Appendix: Cooling stress and wafer curvature of a silicide film

A.1 Conventions and premises

A silicide film of thickness h_f covers one face of a circular substrate of thickness h_s and radius r_w. The indices f and s mark film and substrate, and i stands for either. The z axis is normal to the wafer and points from the substrate into the film. Its origin is the centre of the interface, so that the substrate occupies −h_s ≤ z ≤ 0 and the film 0 ≤ z ≤ h_f. The coordinates x and y lie in the plane, and r² = x² + y². Tensile stress and extension are positive. The curvature is κ = ∂²u_z/∂x², where u is the displacement; for κ > 0 the film lies on the concave side of the wafer. The symbol ∫[p, q] denotes an integral from p to q.

The derivation rests on six premises.

P1. The temperature is uniform. It is lowered from a relaxation temperature T_r to a final temperature T₀ < T_r.

P2. At and above T_r, inelastic flow relaxes the film stress completely. Below T_r the film is linearly elastic: it does not flow, crack or change its phase or composition. The substrate is linearly elastic throughout and is flat when unloaded.

P3. Each layer has a uniform thickness, and the two are bonded, so that the displacement is continuous across the interface during cooling.

P4. The film is a tetragonal crystal of point group 4/mmm with its c axis along z. The substrate is a cubic crystal with a cube axis along z, which is the model adopted for a Si(001) wafer. Both are elastically stable, that is, their stiffness matrices are positive definite.

P5. Strains and slopes are small, and the strain is taken to be linear in the displacement gradients. Section A.7 expresses this premise as a condition on the bow of the wafer.

P6. No body force or external load acts, and both faces are free of traction. The radius is much larger than h_s + h_f, and the free rim is described by a vanishing resultant force and a vanishing resultant moment. By Saint-Venant's principle, the fields so obtained refer to the interior of the wafer, away from the rim.

A.2 The thermal mismatch strain

At T_r the film carries no stress, by P2. It therefore exerts no load on the substrate, which is unstressed and flat. This state is the reference from which all displacements and strains are measured. Any strain that arose earlier, from the silicide reaction or from a lattice misfit with the substrate, has been taken up by the flow and does not appear in what follows.

The thermal expansion tensor of a crystal with a fourfold axis along z is diagonal and has equal xx and yy components. One coefficient α_i(T) thus describes the expansion of layer i in every direction of the plane. If the layers were separated and cooled to T₀, each would acquire, to first order in the strain, the free in-plane strain

e_i = −∫[T₀, T_r] α_i(T) dT.   (1)

To fit the free film back on to the free substrate, it would have to be stretched in both in-plane directions by the difference

ε_m = e_s − e_f = ∫[T₀, T_r] (α_f − α_s) dT.   (2)

This is the mismatch strain. For constant expansion coefficients it becomes

ε_m = (α_f − α_s)(T_r − T₀).   (3)

It is positive when α_f > α_s, because the film would then shrink more than the substrate. If the coefficients depend on temperature, Eq. (2) shows that Eq. (3) still holds with α_f and α_s read as their means over the interval from T₀ to T_r.

A.3 The biaxial modulus

Stress is produced by the elastic strain, which is the total strain minus the free thermal strain. We seek a state without shear in which the elastic strain has equal components η along x and y and a component η_z along z. In Voigt notation, with the stiffnesses taken at T₀, Hooke's law for the tetragonal crystal then reads

σ_xx = σ_yy = (C₁₁ + C₁₂)η + C₁₃η_z,
σ_zz = 2C₁₃η + C₃₃η_z.   (4)

The shear stiffnesses C₄₄ and C₆₆ multiply vanishing strains, so the shear stresses are zero.

Let η and η_z be functions of z alone. The equilibrium equations along x and y are then satisfied identically, and the one along z reduces to ∂σ_zz/∂z = 0. Since σ_zz vanishes on the free faces, it vanishes throughout both layers. The second line of Eq. (4) gives

η_z = −(2C₁₃/C₃₃)η.   (5)

Inserting this in the first line, and writing σ for the common value of σ_xx and σ_yy, we obtain

σ = Mη,   M = C₁₁ + C₁₂ − 2C₁₃²/C₃₃.   (6)

M is the biaxial modulus. The elastic energy per unit volume in this state is (σ_xx η + σ_yy η)/2 = Mη². It is positive for η ≠ 0 by P4, and hence M > 0. The cubic substrate is the special case C₁₃ = C₁₂, C₃₃ = C₁₁, for which M = C₁₁ + C₁₂ − 2C₁₂²/C₁₁. The values for the two layers are written M_f and M_s.

The stress, the elastic strain and the thermal strain found here are all unchanged by a rotation about z. Bonded grains that share the c axis but differ in their in-plane orientation therefore carry identical stress and strain tensors, and traction and displacement are continuous across their boundaries. Equation (6) consequently holds for a film with a perfect (001) fibre texture as well as for a single crystal.

A.4 Strain and stress through the thickness

The total in-plane strain ε(z) must derive from a displacement field. One of the compatibility conditions that express this is

∂²ε_xx/∂z² + ∂²ε_zz/∂x² = 2 ∂²ε_xz/∂x∂z.

The second and third terms vanish for the state considered, so d²ε/dz² = 0. Within each layer the strain is thus linear in z:

ε(z) = ε₀ − κz.   (7)

Apart from a rigid motion, the corresponding displacement is

u_x = x ε(z),   u_y = y ε(z),   u_z = κr²/2 + g(z).   (8)

Differentiation confirms that ε_xx = ε_yy = ε(z) and that the shears vanish; for example, 2ε_xz = ∂u_x/∂z + ∂u_z/∂x = −κx + κx = 0. It also shows that the constant κ in Eq. (7) is the curvature defined in Section A.1. The derivative dg/dz equals η_z plus the free thermal strain along z. The expansion coefficient along z therefore affects g but does not enter the stress.

By P3, u_x must be continuous at z = 0 for every x, so ε₀ is the same in both layers. Likewise u_z must be continuous for every r, so κ is the same in both layers.

Let b = ε₀ − e_s, the elastic strain of the substrate at the interface. The elastic strain is then ε − e_s = b − κz in the substrate and, by Eq. (2), ε − e_f = b + ε_m − κz in the film. Equation (6) gives the stresses

σ_s(z) = M_s(b − κz),
σ_f(z) = M_f(b + ε_m − κz).   (9)

Two unknowns remain, b and κ.

A.5 Balance of force and moment

The stresses (9) correspond to a radial traction σ(z) on the rim. By P6, its resultant force and moment per unit length of rim both vanish:

∫[−h_s, 0] σ_s dz + ∫[0, h_f] σ_f dz = 0,
∫[−h_s, 0] σ_s z dz + ∫[0, h_f] σ_f z dz = 0.   (10)

Because the force is zero, the moment does not depend on the plane about which it is taken. Carrying out the integrals gives

M_s(b h_s + κh_s²/2) + M_f[(b + ε_m)h_f − κh_f²/2] = 0,
−M_s(b h_s²/2 + κh_s³/3) + M_f[(b + ε_m)h_f²/2 − κh_f³/3] = 0.   (11)

We introduce the dimensionless quantities

m = M_f/M_s,   t = h_f/h_s,   k = κh_s.

Dividing the first of Eqs. (11) by M_s h_s and the second by −M_s h_s², and collecting terms, we find

(1 + mt)b + (1 − mt²)k/2 = −mt ε_m,
(1 − mt²)b/2 + (1 + mt³)k/3 = mt² ε_m/2.   (12)

The determinant of this linear system is

(1 + mt)(1 + mt³)/3 − (1 − mt²)²/4 = D/12,

where

D = 1 + 4mt + 6mt² + 4mt³ + m²t⁴.   (13)

Since m and t are positive, D > 1 and the system has a unique solution. Cramer's rule gives

k = (12/D)[(1 + mt)mt² + (1 − mt²)mt] ε_m/2 = 6mt(1 + t)ε_m/D,   (14)

b = (12/D)[−mt(1 + mt³)/3 − mt²(1 − mt²)/4] ε_m = −mt(4 + 3t + mt³)ε_m/D.   (15)

The film stress is linear in z, so its mean over the thickness, ⟨σ_f⟩, equals its value at z = h_f/2. From Eq. (9) this is M_f(b + ε_m − kt/2). With Eqs. (14) and (15), the bracket is ε_m/D times

D − mt(4 + 3t + mt³) − 3mt²(1 + t) = 1 + mt³.

Restoring the dimensions in Eq. (14), we arrive at the mean film stress and the curvature for any ratio of the thicknesses:

⟨σ_f⟩ = M_f ε_m (1 + mt³)/D,   (16)

κ = [6M_f h_f ε_m/(M_s h_s²)] (1 + t)/D.   (17)

The factors (1 + mt³)/D and (1 + t)/D are positive. Both the mean stress and the curvature therefore have the sign of ε_m.

A.6 The thin-film limit

We now add a seventh premise.

P7. The film is thin, t ≪ 1, and its in-plane stiffness is small compared with that of the substrate, mt = M_f h_f/(M_s h_s) ≪ 1.

The terms mt², mt³ and m²t⁴ = (mt)²t² are then smaller than mt, and both factors in Eqs. (16) and (17) tend to 1. Denote the limiting stress and curvature by σ_c and κ_c. With the mismatch strain (3), the cooling stress is

σ_c = M_f(α_f − α_s)(T_r − T₀),   (18)

and the curvature is

κ_c = 6M_f h_f(α_f − α_s)(T_r − T₀)/(M_s h_s²).   (19)

These results hold under P1 to P7, with expansion coefficients that are constant or are read as means over the cooling interval. For α_f > α_s the film is in tension and lies on the concave side. For α_f < α_s it is in compression and lies on the convex side. In either case the magnitude of the curvature is

|κ_c| = 6M_f h_f |α_f − α_s|(T_r − T₀)/(M_s h_s²).   (20)

The stress (18) contains neither thickness nor the modulus of the substrate: in this limit the film takes up the whole mismatch as its own elastic strain. The curvature is proportional to h_f/h_s². If the moduli and the expansion coefficients are independent of temperature, both quantities are linear in T₀, and the stress changes by M_f(α_f − α_s) for each unit of temperature by which the wafer is cooled.

The error made in passing to the limit follows from expanding Eqs. (16) and (17) in t at fixed m:

⟨σ_f⟩/σ_c = 1 − 4mt + O(t²),
κ/κ_c = 1 − (4m − 1)t + O(t²).   (21)

By Eq. (9), the stress at the free face of the film differs from that at the interface by −M_f κh_f. To leading order this is −6mt²σ_c, so the film stress is uniform through first order in t.

Eliminating ε_m between Eqs. (16) and (17) gives

⟨σ_f⟩ = [M_s h_s² κ/(6h_f)] (1 + mt³)/(1 + t).   (22)

Under P7 this reduces to Stoney's relation, σ_c = M_s h_s² κ_c/(6h_f). The film stress can thus be obtained from the curvature, the two thicknesses and M_s, without knowledge of M_f, T_r or the expansion coefficients.

A.7 Substrate stress and bow

To leading order in t, Eqs. (14) and (15) give k = 6mt ε_m and b = −4mt ε_m. Since M_s m ε_m = σ_c, the first of Eqs. (9) becomes

σ_s(z) = −σ_c (h_f/h_s)(4 + 6z/h_s).   (23)

The substrate stress is −4σ_c h_f/h_s at the interface, passes through zero at z = −2h_s/3 and reaches +2σ_c h_f/h_s at the back face. Its integral over the thickness is −σ_c h_f, which balances the force per unit length carried by the film.

The bow δ is the magnitude of the height difference between the rim and the centre. From Eq. (8),

δ = |κ| r_w²/2.   (24)

The bow gives P5 a quantitative form. The linear strain omits the term (∂u_z/∂r)²/2 = κ²r²/2 of the finite radial strain. This term is largest at the rim, where it equals |κ|δ. The bending strain that has been retained varies by |κ|h_s across the substrate. The ratio of the omitted to the retained term is δ/h_s, so the small-slope premise is taken to mean δ ≪ h_s.

A.8 Illustration: a WSi₂ film cooled to 77 K

Consider a WSi₂ film of thickness h_f = 100 nm, in the tetragonal C11b structure and with its c axis normal to the wafer. The substrate has thickness h_s = 0.5 mm and radius r_w = 25 mm, and the final temperature is T₀ = 77 K.

The compiled stiffnesses of bulk WSi₂ listed by Friák (2018) are C₁₁ = 442.8 GPa, C₁₂ = 121.7 GPa, C₁₃ = 81 GPa and C₃₃ = 552.3 GPa. Their temperature is not stated, and we assume that they apply to the film at T₀. Equation (6) gives

M_f = 540.7 GPa.

The remaining quantities are assumed parameters of the model: a relaxation temperature T_r = 900 K, a substrate modulus M_s = 180 GPa, and mean in-plane expansion coefficients over the cooling interval of α_f = 8 × 10⁻⁶ K⁻¹ and α_s = 3 × 10⁻⁶ K⁻¹. The results below rest on these choices and are those of the model, not measured properties of WSi₂ on silicon.

Cooling through T_r − T₀ = 823 K produces, by Eq. (3), the mismatch strain ε_m = 0.004115. It is positive, so the film is stretched in the plane. By Eq. (5), its elastic strain along the c axis is η_z = −0.00121. Equations (18) and (19) give

σ_c = 2.23 GPa (tensile),
κ_c = 0.0297 m⁻¹.

The film carries a force per unit length σ_c h_f = 222.5 N/m. By Eq. (23), the substrate balances it with a stress that runs from −1.78 MPa at the interface to +0.890 MPa at the back face. The bow, from Eq. (24), is δ = 9.27 μm.

The small parameters of P7 and P5 are t = 2.00 × 10⁻⁴, mt = 6.01 × 10⁻⁴ and δ/h_s = 0.019, with m = 3.00. The full expressions (16) and (17) lie below the thin-film values by 0.24 % for the stress and 0.22 % for the curvature. At 77 K the model film is thus under a biaxial tension of 2.23 GPa and lies on the concave side of a wafer bent to a radius of curvature of 33.7 m.

The mean stress and the curvature stay within 1 % of their thin-film values up to t ≈ 8 × 10⁻⁴, beyond the model film at t = 2.00 × 10⁻⁴, and fall increasingly short of them for thicker films. The figure shows the ratios ⟨σ_f⟩/σ_c and κ/κ_c from Eqs. (16) and (17) against t at fixed m = 3.00, together with their first-order forms (21). These forms describe the onset of the decline but overstate it once mt is no longer small.

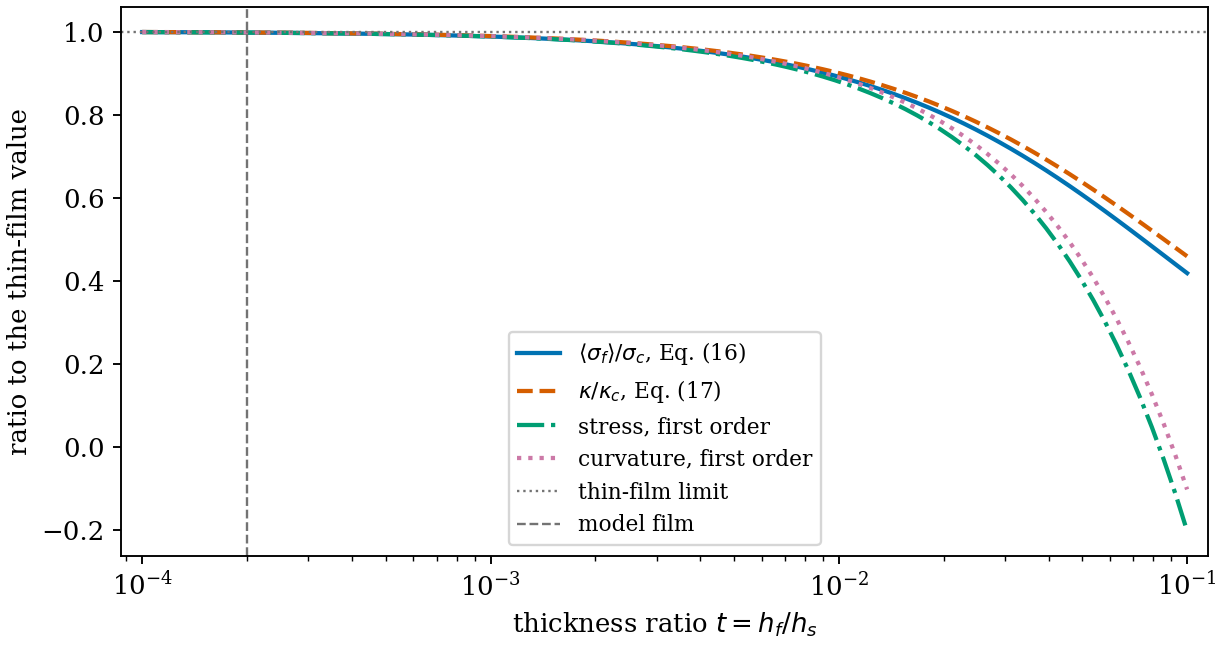

